\section{Jastrow correlations and the Nosanow cluster energy}

In a quantum crystal, Gaussian orbitals centred on the lattice sites overlap the repulsive core of the pair potential. For a core that rises as $r^{-12}$ the Gaussian average of the potential diverges, because the Gaussian pair density stays positive at $r=0$. A pair factor $f(r)$ that vanishes at small separation removes the divergence. This page derives the energy of such a state, finds $f$ inside the core, and evaluates the result for a model of compressed solid H$_2$.

\subsection{Premises and conventions}

\begin{enumerate}
\item There are $N$ spherical molecules of mass $m$, one near each of $N$ equivalent lattice sites $\mathbf R_i$. Displacements are $\mathbf u_i=\mathbf r_i-\mathbf R_i$ and separations are $r_{ij}=|\mathbf r_i-\mathbf r_j|$. The Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2}{2m}\sum_i\nabla_i^2+\sum_{i<j}v(r_{ij}).
\end{equation}
\item The temperature is zero. The trial function is real and is not symmetrised under exchange:
\begin{equation}
\psi=\prod_i e^{-Au_i^2/2}\prod_{i<j}f(r_{ij}),\qquad A>0. \label{eq:psi}
\end{equation}
\item The factor $f$ is positive for $r>0$, has a continuous first derivative, and tends to a constant at large $r$. At $r\to0$ it vanishes fast enough that $f^2v$ is integrable and no boundary terms arise there.
\item The energy is truncated at two-body clusters, in the sense defined below.
\end{enumerate}

The symbol $\langle\cdots\rangle_\psi$ is an average over $\psi^2$, normalised. The symbol $\langle\cdots\rangle$ without index is an average over the uncorrelated density $\prod_i(A/\pi)^{3/2}e^{-Au_i^2}$.

\subsection{Step 1: kinetic energy as a Laplacian of $\ln\psi$}

Integration by parts turns the kinetic energy of molecule $i$ into $\tfrac{1}{2}(\hbar^2/m)\int|\nabla_i\psi|^2/\int\psi^2$. Since $\nabla_i\psi=\psi\nabla_i\ln\psi$,
\begin{equation}
\nabla_i\cdot(\psi^2\nabla_i\ln\psi)=\psi^2\nabla_i^2\ln\psi+2|\nabla_i\psi|^2 .
\end{equation}
The left side integrates to zero, because $\psi^2$ vanishes at infinity and at contact. Therefore
\begin{equation}
T_i=-\frac{\hbar^2}{4m}\left\langle\nabla_i^2\ln\psi\right\rangle_\psi . \label{eq:Ti}
\end{equation}

The logarithm of \eqref{eq:psi} is a sum, and $\nabla^2u^2=6$ in three dimensions, so
\begin{equation}
\nabla_i^2\ln\psi=-3A+\sum_{j\ne i}\nabla^2\ln f(r_{ij}).
\end{equation}
Summing \eqref{eq:Ti} over $i$ meets each pair twice. This doubles the prefactor of the pair term:
\begin{equation}
T=\frac{3N\hbar^2A}{4m}-\frac{\hbar^2}{2m}\sum_{i<j}\left\langle\nabla^2\ln f(r_{ij})\right\rangle_\psi .
\end{equation}
Adding the potential energy gives, with no truncation so far,
\begin{equation}
E=\frac{3N\hbar^2A}{4m}+\sum_{i<j}\langle v_{\rm eff}(r_{ij})\rangle_\psi,\qquad
v_{\rm eff}=v-\frac{\hbar^2}{2m}\nabla^2\ln f . \label{eq:exact}
\end{equation}

\subsection{Step 2: two-body truncation}

For $\beta\ge0$ define $F_{ij}=f^2(r_{ij})\,e^{-\beta v_{\rm eff}(r_{ij})}$ and
\begin{equation}
G(\beta)=\ln\Big\langle\prod_{i<j}F_{ij}\Big\rangle .
\end{equation}
At $\beta=0$ the product is the correlation part of $\psi^2$, so $-G'(0)=\sum_{i<j}\langle v_{\rm eff}\rangle_\psi$. An identical rewriting is
\begin{equation}
G=\sum_{i<j}\ln\langle F_{ij}\rangle+\ln\frac{\langle\prod_{i<j}F_{ij}\rangle}{\prod_{i<j}\langle F_{ij}\rangle}.
\end{equation}
The last term is zero for $N=2$, where there is a single pair. For larger $N$ it contains the joint dependence of different pairs, which involves at least three molecules. Premise 4 drops this term. Differentiating the remainder at $\beta=0$ gives $\langle f^2v_{\rm eff}\rangle/\langle f^2\rangle$ for each pair.

All sites are equivalent, so the sum over pairs is $N/2$ times the sum over the neighbours $j$ of one molecule:
\begin{equation}
\boxed{\;\frac EN=\frac{3\hbar^2A}{4m}+\frac12\sum_j\frac{\langle f^2v_{\rm eff}\rangle_j}{\langle f^2\rangle_j}\;} \label{eq:cluster}
\end{equation}
Here the index $j$ marks the pair formed with neighbour $j$.

\subsection{Step 3: the pair average as a radial integral}

Each Cartesian component of $\mathbf u_i$ has variance $A^{-1}/2$. The difference of two independent displacements has variance $1/A$ per component. For a site separation $\mathbf R$ the density of $\mathbf r=\mathbf r_i-\mathbf r_j$ is therefore
\begin{equation}
p(\mathbf r)=\left(\frac{A}{2\pi}\right)^{3/2}e^{-A|\mathbf r-\mathbf R|^2/2}.
\end{equation}
Integrating over the direction of $\mathbf r$, with $x=r/R$ and $\alpha=AR^2$, gives the density in $x$:
\begin{equation}
w(x)=\sqrt{\frac{\alpha}{2\pi}}\;x\left[e^{-\alpha(x-1)^2/2}-e^{-\alpha(x+1)^2/2}\right]. \label{eq:w}
\end{equation}
For any radial function $g$, $\langle g\rangle=\int_0^\infty w(x)\,g(xR)\,dx$.

\subsection{Step 4: the optimal $f$ inside the core}

Take the Lennard-Jones potential
\begin{equation}
v=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right]
\end{equation}
and make \eqref{eq:cluster} stationary with respect to $f$ at fixed $A$, for a finite set of neighbours. Two integrations by parts bring the numerator of pair $j$ to the form
\begin{equation}
N_j=\int d^3r\left[p_jf^2v+\frac{\hbar^2}{m}\,p_j|\nabla f|^2-\frac{\hbar^2}{4m}f^2\nabla^2p_j\right]. \label{eq:functional}
\end{equation}
The coefficient of $|\nabla f|^2$ is $\hbar^2/m$, the value for a relative motion with reduced mass $m/2$.

Let $D_j=\langle f^2\rangle_j$, let $\bar p_j(r)$ be the angular average of $p_j$, and let $\bar p=\sum_j\bar p_j/D_j$. Varying $\sum_jN_j/D_j$ with respect to the radial function $f$ gives
\begin{equation}
-\frac{\hbar^2}{m}\frac{1}{r^2\bar p}\frac{d}{dr}\left(r^2\bar p\,\frac{df}{dr}\right)+\left[v-B(r)\right]f=0,
\end{equation}
\begin{equation}
B=\frac{\hbar^2}{4m}\frac{\nabla^2\bar p}{\bar p}+\sum_j\frac{N_j}{D_j^2}\frac{\bar p_j}{\bar p}.
\end{equation}
Each $\bar p_j$ is smooth and positive at $r=0$, so $B$ and $\bar p'/\bar p$ are bounded there. With $f=e^{S}$ the equation becomes
\begin{equation}
S''+S'^2+\left(\frac2r+\frac{\bar p'}{\bar p}\right)S'=\frac{m}{\hbar^2}(v-B). \label{eq:riccati}
\end{equation}

The right side grows as $r^{-12}$, and a power law for $S'$ can match it through $S'^2$. This requires $S'\propto r^{-6}$, hence $S\simeq-K(\sigma/r)^5$, and the derivative of this leading term is $K(5\sigma^5)/r^6$. Equating the coefficients of $r^{-12}$ gives $K^2(5\sigma^5)^2=4\varepsilon m\sigma^{12}/\hbar^2$, or
\begin{equation}
\boxed{\;\ln f\simeq-K\left(\frac{\sigma}{r}\right)^5,\qquad K^2=\frac{4\varepsilon m\sigma^2}{(5\hbar)^2}\;} \label{eq:K}
\end{equation}
The root $K>0$ is required, since the other sign makes $f^2v$ non-integrable.

The next order fixes a prefactor. Inserting $S=-K(\sigma/r)^5+2\ln(r/\sigma)$ gives
\begin{equation}
S''+S'^2+\frac2rS'=\frac{K^2(5\sigma^5)^2}{r^{12}}+\frac{6}{r^2},
\end{equation}
so the terms in $r^{-7}$ cancel. What remains in \eqref{eq:riccati} is at most of order $r^{-6}$ and changes $S'$ by a bounded amount. Hence $f\propto r^2\exp[-K(\sigma/r)^5]$ as $r\to0$, and \eqref{eq:K} states the leading behaviour of $\ln f$.

\subsection{Step 5: a factor that heals at the neighbour distance}

The core law does not determine $f$ near $r=R$. For the model, choose a function with the leading core exponent that joins $f=1$ at the nearest-neighbour distance $R$ with continuous first and second derivatives. With $q=\sigma/R$,
\begin{equation}
\ln f=-Kq^5\left[x^{-5}-1+5(x-1)(4-3x)\right]\quad(x<1),\qquad f=1\quad(x\ge1). \label{eq:heal}
\end{equation}
The polynomial is minus the second-order Taylor expansion of $x^{-5}$ about $x=1$, so the bracket and its first two derivatives vanish there. The radial Laplacian of the bracket is
\begin{equation}
\ell(x)=10\left(2x^{-7}+\frac{7}{x}-9\right) .
\end{equation}
With $\Lambda=\hbar^2/(m\sigma^2\varepsilon)$, the effective potential for $x<1$ is
\begin{equation}
\frac{v_{\rm eff}}{\varepsilon}=4\left[\left(\frac qx\right)^{12}-\left(\frac qx\right)^{6}\right]+\frac{\Lambda K}{2}\,q^7\,\ell(x), \label{eq:veff}
\end{equation}
and for $x\ge1$ the last term is absent. The function $v_{\rm eff}$ retains the full $r^{-12}$ core. The product $f^2v_{\rm eff}$ vanishes at $r\to0$, because the exponential in $f^2$ falls faster than any power.

Without the pair factor, the integrand $wv$ stays large inside the core and climbs again towards contact, whereas $wf^2v_{\rm eff}$ is suppressed there; the two coincide for $x\ge1$. Both are plotted against $x$ for the H$_2$ model evaluated below, with $q=$ 0.882, $K=$ 1.45 and $\alpha=$ 49.0 held fixed.

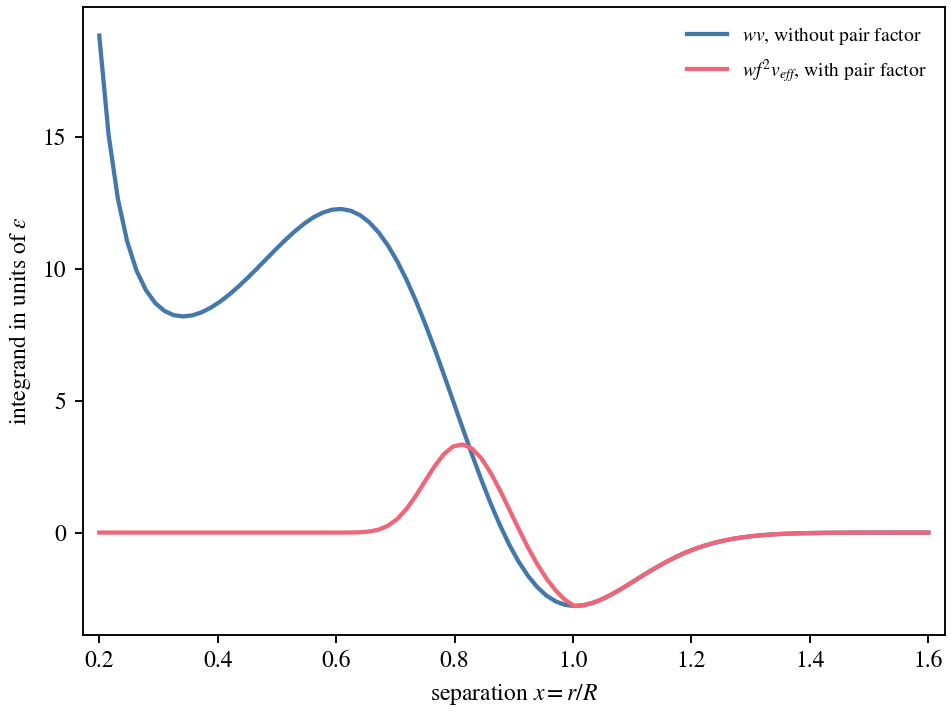

This product is bounded and continuous. When $A$ grows at fixed $R$ and fixed $f$, the density $w$ contracts to $x=1$. Then $\langle f^2\rangle\to1$ and the cluster term tends to $v(R)$: tighter localisation weakens the effect of the correlations.

\subsection{Step 6: energy and pressure of the model crystal}

Place the molecules on a face-centred cubic lattice with volume $V=R^3/\sqrt2$ per molecule. The 12 nearest neighbours enter through \eqref{eq:cluster}. The next three shells, with 6, 24 and 12 molecules at $\sqrt2R$, $\sqrt3R$ and $2R$, enter with $v$ at the site separation, and more distant shells are omitted from the model. Then
\begin{equation}
\frac{E}{N\varepsilon}=\frac34\Lambda q^2\alpha+6\,\frac{\int wf^2(v_{\rm eff}/\varepsilon)\,dx}{\int wf^2\,dx}+2\left(S_{12}q^{12}-S_6q^6\right), \label{eq:model}
\end{equation}
\begin{equation}
S_n=\frac{6}{2^{n/2}}+\frac{24}{3^{n/2}}+\frac{12}{4^{n/2}} .
\end{equation}

The width is fixed by a local minimum with respect to $\alpha$. There $\partial E/\partial\alpha=0$, so the change of $\alpha$ with volume drops out of the first derivative of the energy. Using $d\ln q=-\tfrac13\,d\ln V$,
\begin{equation}
P=-\frac{d(E/N)}{dV}=\frac{q}{3V}\left.\frac{\partial(E/N)}{\partial q}\right|_{\alpha}. \label{eq:P}
\end{equation}
The derivative acts on $v_{\rm eff}$ and on $f$, since both depend on $q$.

\subsection{Numerical illustration: compressed solid H$_2$}

Take the molecular mass 2.016 amu and the assumed Lennard-Jones parameters $\varepsilon/k_B=$ 35 K and $\sigma=$ 0.30 nm. The nearest-neighbour distance is set to $R=$ 0.34 nm. All results below belong to this model.

\begin{enumerate}
\item Equation \eqref{eq:K} gives $K=$ 1.45.
\item In the interval from $\alpha=$ 35 to 100, equation \eqref{eq:model} has a minimum at $\alpha=$ 49.0. This corresponds to $A=$ 424 nm$^{-2}$ and a root-mean-square displacement $\sqrt{3/2}\,/\sqrt{A}=$ 0.0595 nm.
\item Divided by $k_B$, the energy per molecule consists of 76.5 K from the Gaussian kinetic term, -25.3 K from the correlated nearest neighbours and -58.3 K from the outer shells. The total is -7.2 K.
\item Equation \eqref{eq:P} gives a pressure of 2.20 kbar.
\item At the minimum, $1-\langle f^2\rangle=$ 0.0792. Doubling $A$ at the same $R$ and $f$ reduces this measure of the correlations to 0.0397.
\end{enumerate}